# Solution key: a thermoelectric cascade with finitely many stages

**Question.** A thermoelectric cascade holds a silicon test chip at $T_c=$ 220 K and rejects heat at $T_h=$ 300 K. The chip delivers 1 W to the cold end. An infinitely staged cooler with constant $Z\bar T$ has the total coefficient of performance (COP)

$$\Phi_\infty=\frac{1}{(T_h/T_c)^{1/\varepsilon}-1},\qquad \varepsilon=\frac{s-1}{s+1},\qquad s=\sqrt{1+Z\bar T}.$$

Drop the assumption of infinitesimal stages. Find the first correction for $N$ stages and evaluate it for $N=3$, with an assumed model value $Z\bar T=$ 1.

**Premises.** COP means heat absorbed at the cold end divided by electrical power. Within a stage the Seebeck coefficient $S$, resistance $R$ and thermal conductance $K$ are constant. Every stage has the same $Z\bar T>0$, where $Z=S^2/(KR)$ and $\bar T$ is the mean of its two junction temperatures. Each stage runs at its optimum current. Heat leaks and thermal resistances between stages are set to zero.

## (a) Optimum COP of one finite stage [5 marks]

Let the stage work from $T$ to $T+\Delta$, so that $\bar T=T+\Delta/2$. Half of the Joule heat reaches each junction:

$$Q=STI-\tfrac12I^2R-K\Delta,\qquad P=SI\Delta+I^2R.$$

With the scaled current $u=IR/(S\Delta)$, the ratio $\varphi=Q/P$ becomes

$$\varphi=-\frac12+\frac{Z\bar T\,u-1}{Z\Delta\,u(1+u)}.$$

Setting the derivative with respect to $u$ to zero gives

$$Z\bar T\,u^2-2u-1=0,\qquad u=\frac{1}{s-1}.$$

This is the single positive root. The fraction tends to $-\infty$ as $u\to0^+$ and to zero as $u\to\infty$, and it is positive at the root, so the root is the maximum. There $(Z\bar T\,u-1)/[u(1+u)]=(s-1)^2$. Since $Z\bar T=s^2-1$,

$$\boxed{\varphi=\varepsilon\,\frac{\bar T}{\Delta}-\frac12}$$

## (b) Where the assumption enters [4 marks]

The heat rejected by one stage is the heat absorbed by the next. Across one stage the heat flow therefore grows by the factor $1+1/\varphi$. For $\Delta\to0$,

$$\frac1\varphi=\frac{\Delta}{\varepsilon\bar T-\Delta/2}=\frac{\Delta}{\varepsilon T}+O(\Delta^2).$$

Infinitesimal staging keeps the first term and turns the balance into a differential equation:

$$\frac{dQ}{Q}=\frac{dT}{\varepsilon T}\quad\Rightarrow\quad\frac{Q_h}{Q_c}=\left(\frac{T_h}{T_c}\right)^{1/\varepsilon}.$$

Since $P=Q_h-Q_c$, this is the stated $\Phi_\infty$. It is positive for every finite $T_h/T_c>1$, so the span has no finite limit. The assumption enters where the $O(\Delta^2)$ terms are discarded.

## (c) The first correction [7 marks]

For one stage define the logarithms of its temperature ratio and heat ratio:

$$x=\ln\frac{T+\Delta}{T},\qquad y=\ln\left(1+\frac1\varphi\right).$$

Then $\bar T/\Delta=\tfrac12\coth(x/2)$ and $\varphi+\tfrac12=\tfrac12\coth(y/2)$. The boxed result of part (a) becomes

$$\tanh\frac y2=\frac1\varepsilon\tanh\frac x2.$$

Thus $y$ is an odd function of $x$, and the $x^2$ term is absent. Differentiation gives

$$\frac{dy}{dx}=\frac{\varepsilon}{\varepsilon^2-(1-\varepsilon^2)\sinh^2(x/2)}.$$

**Choice of stages.** A stage pumps heat with $\varphi>0$ for $0<x<\ln s$, because $\tanh(\tfrac12\ln s)=\varepsilon$. On this interval $dy/dx$ increases with $x$, so $y$ is convex. By Jensen's inequality, the sum of the $y$ values at a fixed total span is least when all stages have the same $x$. The best cascade therefore has equal temperature ratios, with

$$x=\frac LN,\qquad L=\ln\frac{T_h}{T_c}.$$

**Expansion.** With $\sinh^2(x/2)=x^2/4+O(x^4)$, integration of the derivative yields

$$y=\frac x\varepsilon+\frac{1-\varepsilon^2}{12\,\varepsilon^3}\,x^3+O(x^5).$$

Adding $N$ equal stages gives

$$\ln\frac{Q_h}{Q_c}=\frac L\varepsilon+\delta_N+O(N^{-4}),\qquad \delta_N=\frac{(1-\varepsilon^2)L^3}{12\,\varepsilon^3N^2}.$$

The total COP is $\Phi=1/(e^F-1)$ with $F=\ln(Q_h/Q_c)$, and $d\Phi/dF=-\Phi(1+\Phi)$. Hence

$$\boxed{\Phi_N=\Phi_\infty-\Phi_\infty(1+\Phi_\infty)\,\frac{(1-\varepsilon^2)L^3}{12\,\varepsilon^3N^2}+O(N^{-4})}$$

The correction falls as $1/N^2$: doubling the number of stages divides this term by four. Its sign is negative because $0<\varepsilon<1$.

**Return of a span limit.** Each stage needs $x<\ln s$, so a cascade of $N$ stages needs

$$\frac{T_h}{T_c}<s^N.$$

This bound grows without limit as $N\to\infty$, in agreement with part (b).

## (d) Size for the test chip [4 marks]

The assumed $Z\bar T$ gives $s=$ 1.414 and $\varepsilon=$ 0.1716. The temperatures give $L=$ 0.3102. The infinitely staged result is

$$\Phi_\infty=0.1962.$$

For three stages, $\delta_3=$ 0.0531, and the first correction to the COP is $-$0.0125. This lowers the COP by 6.35 percent of $\Phi_\infty$.

The relation for $\tanh(y/2)$ also gives the COP without expansion:

$$\Phi_N=\left\{\exp\left[2N\,\operatorname{artanh}\left(\frac{\tanh(L/2N)}{\varepsilon}\right)\right]-1\right\}^{-1}.$$

| $N$ | COP with first correction | COP without expansion |
|---|---:|---:|
| 1 | 0.0841 | 0.0576 |
| 2 | 0.1682 | 0.1670 |
| 3 | 0.1838 | 0.1835 |
| 4 | 0.1892 | 0.1891 |

At $N=3$ the unexpanded reduction is 6.46 percent. The required electrical power is $P=Q_c/\Phi$. It rises from 5.10 W for infinitely many stages to 5.45 W for three.

Equal temperature ratios place the two intermediate junctions at 244.0 K and 270.5 K. With the same $T_h$ and $Z\bar T$, the three-stage span limit is a cold temperature of 106.1 K, at which the COP reaches zero.

The COP with first correction is compared with the unexpanded COP for $N=3$, both divided by $\Phi_\infty$, as the cold temperature varies at fixed $T_h=$ 300 K and $Z\bar T=$ 1. The two nearly coincide for small temperature spans and separate as the cold end gets colder. The first correction makes the COP negative before the span limit is reached, while the unexpanded COP falls towards zero without changing sign.

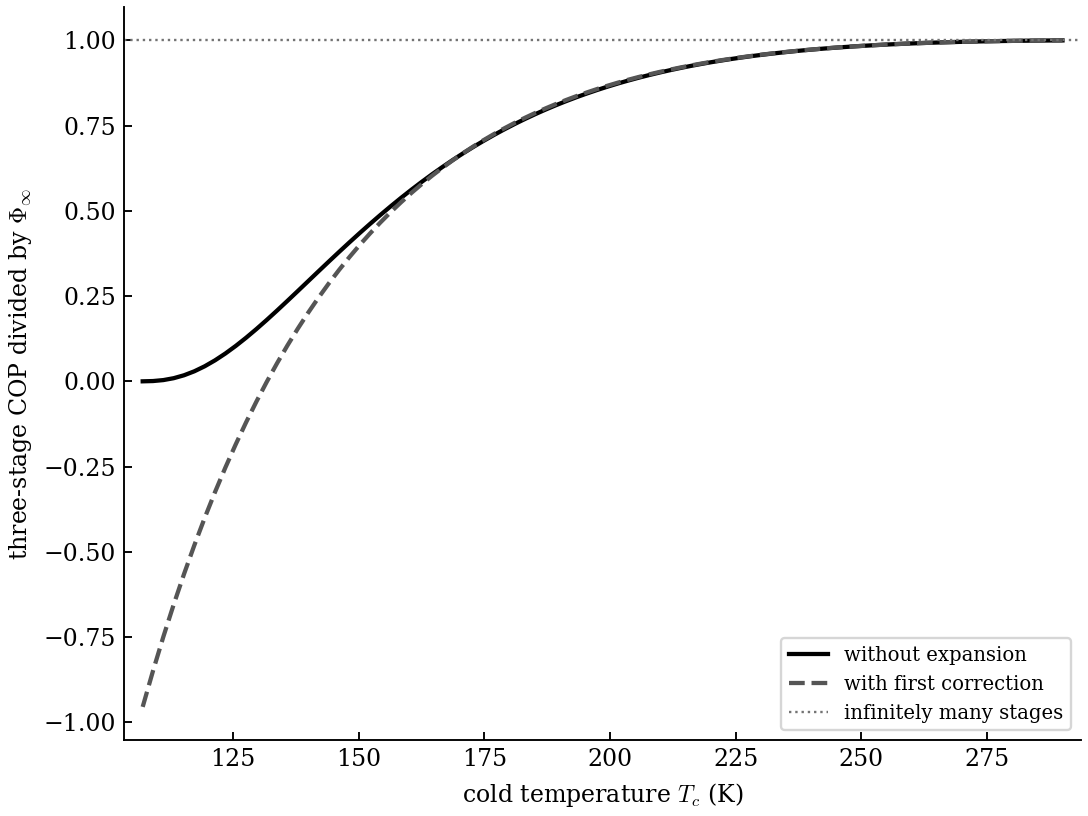

**Final answer:** for this model cascade, replacing infinitely many stages by three changes the COP from 0.196 to 0.184 at first correction.